\section*{Which zero-field terms does symmetry allow in a spin Hamiltonian?}

\textbf{Question.} I want to write down the zero-field Hamiltonian $\sum_{k,q}B_k^qO_k^q$ of Gd$^{3+}$, treated as a spin $S=7/2$ on a site of $C_{3h}$ symmetry, with lanthanum ethylsulphate or LaCl$_3$ in mind. Why must $k$ be even, although this group has no inversion, and why does the sum stop at $2S$? How do I count the independent coefficients, and why does the threefold axis bring no terms with $q=3$? And if I put the same spin on a cubic site, say a tetrahedral site in a semiconductor, where do the factors in $O_4^0+5O_4^4$ and $O_6^0-21O_6^4$ come from?

\bigskip
\textbf{Answer.} The three restrictions have separate origins. The dimension of the spin space limits the rank, time reversal removes the odd ranks, and the point group selects combinations within each rank. All three follow once operators are translated into polynomials.

\subsection*{Premises}

\begin{enumerate}
\item The Hamiltonian $H$ is a Hermitian operator on one isolated multiplet of $2S+1$ states $|m\rangle$. The spin $\mathbf S$ is dimensionless, $S_\pm=S_x\pm iS_y$, and the matrix elements of $S_\pm$ are real and non-negative. There is no applied field and no nuclear spin.
\item $H$ commutes with time reversal $\Theta$, an antiunitary operator with $\Theta\mathbf S\Theta^{-1}=-\mathbf S$.
\item $H$ is invariant under the point group $G$ of the site, and $\mathbf S$ transforms as an axial vector. An element $g$ of $G$ therefore acts on the spin through its proper part $R_g=(\det g)\,g$, a rotation by an angle $\theta_g$ about an axis $\mathbf n$. Up to a phase it is represented by $U_g=\exp(-i\theta_g\,\mathbf n\cdot\mathbf S)$.
\end{enumerate}

\subsection*{1. From polynomials to operators}

A homogeneous polynomial of degree $k$ in $(x,y,z)$ has a unique fully symmetric coefficient tensor $t$. Use that tensor to define an operator:
\begin{equation}
p=\sum t_{i_1\dots i_k}\,x_{i_1}\cdots x_{i_k}
\quad\longmapsto\quad
\hat p=\sum t_{i_1\dots i_k}\,S_{i_1}\cdots S_{i_k}.
\label{map}
\end{equation}
This map is linear and has three properties. First, taking the adjoint reverses the order of the factors, which leaves a symmetric sum unchanged, so $\hat p^\dagger$ belongs to the complex conjugate of $p$. Second, $(\mathbf a\cdot\mathbf r)^k$ goes to $(\mathbf a\cdot\mathbf S)^k$ for any complex vector $\mathbf a$. Third, since $U_g^\dagger\mathbf S U_g=R_g\mathbf S$, the operator $U_g^\dagger\hat pU_g$ belongs to the polynomial $p(R_g\mathbf r)$. The same holds for every other rotation.

Now take $p$ harmonic, $\nabla^2p=0$. By the theory of spherical harmonics, the harmonic polynomials of degree $k$ carry the irreducible rotation representation $D^{(k)}$ of dimension $2k+1$. With $w=x+iy$, a real basis is
\begin{equation}
p_k^0=f_k^0,\qquad p_k^{q}=f_k^q\,\mathrm{Re}\,w^q,\qquad p_k^{-q}=f_k^q\,\mathrm{Im}\,w^q,\qquad q=1,\dots,k,
\label{basis}
\end{equation}
where $f_k^q$ is a polynomial in $z$ and $r^2$ with parity $(-1)^{k-q}$ in $z$. The Stevens operators are $O_k^q=\hat p_k^q$. The normalisations needed here are
\begin{equation}
\begin{aligned}
p_2^0&=3z^2-r^2,\\
p_4^0&=35z^4-30z^2r^2+3r^4,\\
p_4^4&=\mathrm{Re}\,w^4,\\
p_6^0&=231z^6-315z^4r^2+105z^2r^4-5r^6,\\
p_6^2&=(33z^4-18z^2r^2+r^4)\,\mathrm{Re}\,w^2,\\
p_6^4&=(11z^2-r^2)\,\mathrm{Re}\,w^4,\\
p_6^6&=\mathrm{Re}\,w^6.
\end{aligned}
\label{polys}
\end{equation}
For example, the second property gives $O_6^6=(S_+^6+S_-^6)/2$ and $O_6^{-6}=(S_+^6-S_-^6)/(2i)$.

\subsection*{2. The rank stops at $2S$}

The map \eqref{map} commutes with rotations, so its kernel within $D^{(k)}$ is an invariant subspace. As $D^{(k)}$ is irreducible, the map is either one-to-one or zero on it, and a single polynomial decides which. Choose the harmonic polynomial $w^k$, whose image is $S_+^k$. This operator raises $m$ by $k$, and the ladder has $2S$ steps. It is therefore nonzero for $k\le2S$ and zero for $k>2S$.

The surviving images carry inequivalent irreducible representations, so they are linearly independent. Their dimensions add up to
\begin{equation}
\sum_{k=0}^{2S}(2k+1)=(2S+1)^2,
\end{equation}
the dimension of the space of all operators on the multiplet. Hence $H$ has a unique expansion
\begin{equation}
H=\sum_{k=0}^{2S}\sum_{q=-k}^{k}B_k^qO_k^q .
\label{expansion}
\end{equation}
The $O_k^q$ are Hermitian because the $p_k^q$ are real, so $H=H^\dagger$ and uniqueness make every $B_k^q$ real. The term $k=0$ shifts all levels equally, and I set it to zero.

\subsection*{3. The rank is even}

Each $O_k^q$ is a sum of products of $k$ Cartesian spin components with real coefficients. Time reversal leaves those coefficients unchanged and reverses each component, so
\begin{equation}
\Theta\,O_k^q\,\Theta^{-1}=(-1)^kO_k^q .
\end{equation}
Since the $B_k^q$ are real and the expansion \eqref{expansion} is unique, premise 2 requires $B_k^q=(-1)^kB_k^q$. All coefficients of odd rank vanish. No spatial symmetry entered this step, so it holds with or without an inversion centre.

\subsection*{4. Counting the terms of each rank}

Rotations do not mix ranks. Premise 3 thus says that, for each $k\le2S$, the polynomial $\sum_qB_k^qp_k^q$ is unchanged by every $R_g$. To count such polynomials, form the group average
\begin{equation}
\Pi_k=\frac1{|G|}\sum_{g\in G}D^{(k)}(R_g).
\end{equation}
Multiplying $\Pi_k$ by the matrix of any group element merely reorders the sum, so every vector in its image is invariant. Conversely, $\Pi_k$ leaves an invariant vector unchanged. It is therefore a projector onto the invariants, and its trace is their number $n_k$. The matrices are real in the basis \eqref{basis}, so $n_k$ counts real parameters.

A rotation by $\theta$ about $z$ multiplies $w^q$ by $e^{iq\theta}$. It fixes $p_k^0$ and turns each pair $(p_k^q,p_k^{-q})$ through $q\theta$. A rotation by $\theta$ about any other axis is conjugate to this one and has the same trace. Consequently
\begin{equation}
n_k=\frac1{|G|}\sum_{g\in G}\chi_k(\theta_g),\qquad
\chi_k(\theta)=1+2\sum_{q=1}^k\cos q\theta=\frac{\sin[(2k+1)\theta/2]}{\sin(\theta/2)} .
\label{count}
\end{equation}
This is the general result: \emph{under premises 1 to 3, the zero-field terms have even rank $k\le2S$, and their number at rank $k$ is the multiplicity $n_k$ of the identity representation in $D^{(k)}$ restricted to the point group.}

The map $g\mapsto R_g$ is a homomorphism, so each of its images occurs equally often. The average in \eqref{count} may therefore be taken over the group of proper parts. The characters needed below are
\begin{equation}
\begin{array}{c|rrrrr}
k&\chi_k(0)&\chi_k(\pi/3)&\chi_k(\pi/2)&\chi_k(2\pi/3)&\chi_k(\pi)\\\hline
2&5&1&-1&-1&1\\
4&9&-2&1&0&1\\
6&13&1&-1&1&1\\
8&17&1&1&-1&1
\end{array}
\label{chars}
\end{equation}

\subsection*{5. Cubic sites}

For $O$, $O_h$ and $T_d$ the proper parts form the group $O$. It contains the identity, eight rotations by $2\pi/3$, nine by $\pi$ and six by $\pi/2$, so
\begin{equation}
n_k=\tfrac1{24}\left[\chi_k(0)+8\chi_k(2\pi/3)+9\chi_k(\pi)+6\chi_k(\pi/2)\right].
\end{equation}
Table \eqref{chars} gives $n_2=0$ and $n_4=n_6=n_8=1$.

Put $x,y,z$ along the fourfold axes, which for $T_d$ are the $S_4$ axes. The rotation by $\pi/2$ about $z$ requires $q$ to be a multiple of 4. The rotation by $\pi$ about $x$ reverses $z$ and conjugates $w$, which changes the sign of $p_4^{-4}$ and $p_6^{-4}$ and excludes them. At ranks 4 and 6 the invariant thus has the form $a\,p_k^0+b\,p_k^4$.

A threefold rotation carries the $z$ axis into the $x$ axis, so the invariant takes equal values at $(0,0,1)$ and $(1,0,0)$. Inserting these points in \eqref{polys} gives
\begin{equation}
\begin{aligned}
k=4:&\quad 8a=3a+b, & b&=5a,\\
k=6:&\quad 16a=-5a-b, & b&=-21a.
\end{aligned}
\end{equation}
These necessary conditions leave one candidate at each rank. The count guarantees one invariant, so the candidate is that invariant, and
\begin{equation}
H_{\rm cubic}=B_4\left(O_4^0+5O_4^4\right)+B_6\left(O_6^0-21O_6^4\right).
\label{cubic}
\end{equation}
The first term exists for $S\ge2$ and the second for $S\ge3$. Equation \eqref{cubic} is complete for $O$, $O_h$ and $T_d$ when $S\le7/2$; for $S\ge4$ a term of rank 8 is allowed as well.

For the other two cubic groups, $T$ and $T_h$, the proper parts form $T$, and
\begin{equation}
n_k=\tfrac1{12}\left[\chi_k(0)+8\chi_k(2\pi/3)+3\chi_k(\pi)\right]
\end{equation}
gives $n_2=0$, $n_4=1$, $n_6=2$. With the coordinates along the twofold axes, the additional invariant is
\begin{equation}
p_6^2-p_6^6=16\,(x^2-y^2)(z^2-x^2)(z^2-y^2).
\end{equation}
It is unchanged by sign reversals and cyclic permutations of the coordinates, but changes sign under a fourfold rotation. These two groups therefore add a term $B_6'(O_6^2-O_6^6)$ to \eqref{cubic}.

\subsection*{6. The $C_{3h}$ site}

Take $z$ along the threefold axis. The group consists of three rotations about $z$ and their products with the horizontal mirror $\sigma_h$. This mirror is the inversion times a rotation by $\pi$ about $z$. The proper parts are thus the six rotations by multiples of $\pi/3$: the spin sees a sixfold axis. Then
\begin{equation}
n_k=\tfrac16\left[\chi_k(0)+2\chi_k(\pi/3)+2\chi_k(2\pi/3)+\chi_k(\pi)\right],
\end{equation}
which gives $n_2=1$, $n_4=1$, $n_6=3$. The invariants are the basis polynomials with $q$ a multiple of 6. Those with $q=\pm3$ pass the threefold rotation, but at even $k$ they are odd in $z$, and the mirror removes them. For $S=7/2$, five of the $5+9+13=27$ even-rank coefficients remain:
\begin{equation}
H=B_2^0O_2^0+B_4^0O_4^0+B_6^0O_6^0+B_6^6O_6^6+B_6^{-6}O_6^{-6}.
\label{c3h}
\end{equation}

One of the five specifies an orientation. Write $w=\rho e^{i\phi}$, $B_6^6=\tilde B\cos6\phi_0$ and $B_6^{-6}=\tilde B\sin6\phi_0$, with $\tilde B\ge0$. Then
\begin{equation}
B_6^6p_6^6+B_6^{-6}p_6^{-6}=\tilde B\rho^6\cos6(\phi-\phi_0).
\end{equation}
Turning the $x$ and $y$ axes through $\phi_0$ about $z$ replaces the last two terms of \eqref{c3h} by $\tilde BO_6^6$ and leaves the others unchanged. I use these axes from here on.

\subsection*{7. The levels for $S=7/2$}

The axial polynomials are $p_k^0=N_kr^kP_k(z/r)$, where $P_k$ is the Legendre polynomial and $N_k=2,8,16$ for $k=2,4,6$. Laplace's integral for $P_k$ reads
\begin{equation}
p_k^0=\frac{N_k}{2\pi}\int_0^{2\pi}(z+ix\cos u+iy\sin u)^k\,du .
\end{equation}
By the second property of \eqref{map}, the integrand becomes $e^{-iuS_z}(S_z+iS_x)^ke^{iuS_z}$. Averaging over $u$ removes its off-diagonal elements, so $O_k^0$ is diagonal, with
\begin{equation}
\langle m|O_k^0|m\rangle=N_k\,\langle m|(S_z+iS_x)^k|m\rangle .
\end{equation}
For $k=2$ this is $2m^2-[S(S+1)-m^2]=3m^2-S(S+1)$. The elements $\langle m+1|S_+|m\rangle=\sqrt{(S-m)(S+m+1)}$ along the ladder are $\sqrt7,\sqrt{12},\sqrt{15},4,\sqrt{15},\sqrt{12},\sqrt7$. Multiplying out the matrices gives
\begin{equation}
\begin{array}{c|rrrr}
m&\pm7/2&\pm5/2&\pm3/2&\pm1/2\\\hline
O_2^0/3&7&1&-3&-5\\
O_4^0/60&7&-13&-3&9\\
O_6^0/1260&1&-5&9&-5
\end{array}
\label{diag}
\end{equation}
Accordingly, define $b_2^0=3B_2^0$, $b_4^0=60B_4^0$, $b_6^q=1260\,B_6^q$ and $\tilde b=1260\,\tilde B$.

The operator $O_6^6$ changes $m$ by 6, so it connects $7/2$ with $-5/2$ and $-7/2$ with $5/2$. In both cases the product of the six ladder elements is $720\sqrt7$, and the coupling is
\begin{equation}
V=360\sqrt7\,\tilde B=\frac{2\tilde b}{\sqrt7}.
\end{equation}
The states $\pm1/2$ and $\pm3/2$ stay unmixed, and \eqref{diag} gives their energies:
\begin{equation}
E_{1/2}=-5b_2^0+9b_4^0-5b_6^0,\qquad E_{3/2}=-3b_2^0-3b_4^0+9b_6^0 .
\label{pure}
\end{equation}
The other four states form two identical blocks,
\begin{equation}
\begin{pmatrix}M+\Delta&V\\V&M-\Delta\end{pmatrix},\qquad
M=4b_2^0-3b_4^0-2b_6^0,\qquad \Delta=3b_2^0+10b_4^0+3b_6^0,
\end{equation}
with eigenvalues
\begin{equation}
E_\pm=M\pm\sqrt{\Delta^2+V^2}.
\label{mixed}
\end{equation}
For $\Delta>0$ the upper states are $\cos\alpha\,|{\pm7/2}\rangle+\sin\alpha\,|{\mp5/2}\rangle$, where $\tan2\alpha=V/\Delta$ and $0\le\alpha<\pi/4$. The multiplet thus forms four Kramers doublets. Their three intervals do not depend on $\phi_0$, and they are too few to fix all four of $b_2^0$, $b_4^0$, $b_6^0$ and $\tilde b$.

\subsection*{8. Numerical illustration}

Take a model of your Gd$^{3+}$ centre, with $S=7/2$, symmetry $C_{3h}$ and these assumed parameters in the original axes: $b_2^0/h=600$ MHz, $b_4^0/h=-12$ MHz, $b_6^0/h=2$ MHz, $b_6^6/h=12$ MHz and $b_6^{-6}/h=9$ MHz. The results below belong to this model.

Turning the axes through $\phi_0=6.14^\circ$ leaves a single non-axial coefficient, $\tilde b/h=15$ MHz. Then $V/h=11.3$ MHz, $M/h=2432$ MHz and $\Delta/h=1686$ MHz. Equations \eqref{pure} and \eqref{mixed} give

\begin{center}
\begin{tabular}{llrr}
Level & Main component & $E/h$ (MHz) & Interval to level below (MHz)\\\hline
$E_+$ & $\pm7/2$ & $4118.04$ & $3372.08$\\
$E_-$ & $\pm5/2$ & $745.96$ & $2491.96$\\
$E_{3/2}$ & $\pm3/2$ & $-1746.00$ & $1372.00$\\
$E_{1/2}$ & $\pm1/2$ & $-3118.00$ &
\end{tabular}
\end{center}

The four doublets span $7.24$ GHz. The non-axial term mixes $|{\pm7/2}\rangle$ with $|{\mp5/2}\rangle$ through an angle $\alpha=0.193^\circ$. It raises the top doublet and lowers the one beneath it, each by $(\sqrt{\Delta^2+V^2}-\Delta)/h=38.1$ kHz.

Equation \eqref{mixed} gives such a small shift because $\Delta\gg V$, so the figure follows the four doublets to much smaller values of $b_2^0$, with $b_4^0/h=-12$ MHz, $b_6^0/h=2$ MHz and $\tilde b/h=15$ MHz held fixed. Where $\Delta$ vanishes, at $b_2^0/h=38$ MHz, the states $|{\pm7/2}\rangle$ and $|{\mp5/2}\rangle$ mix equally, and $E_+$ and $E_-$ avoid each other with a smallest interval of 22.7 MHz. By contrast, $E_-$ crosses $E_{3/2}$, since no allowed term connects their states.

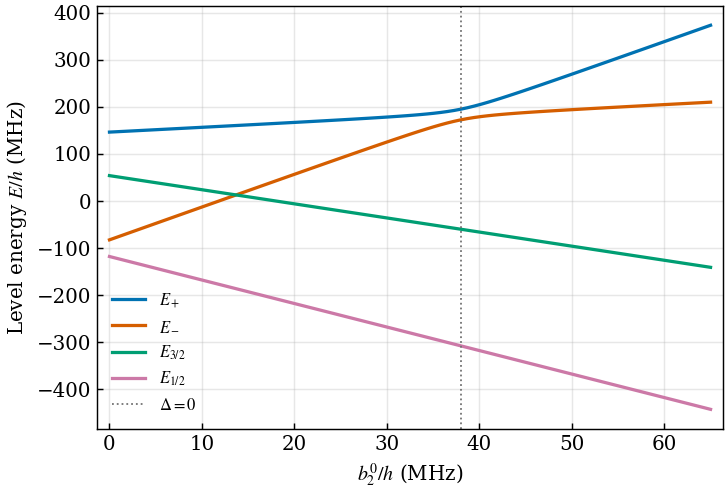

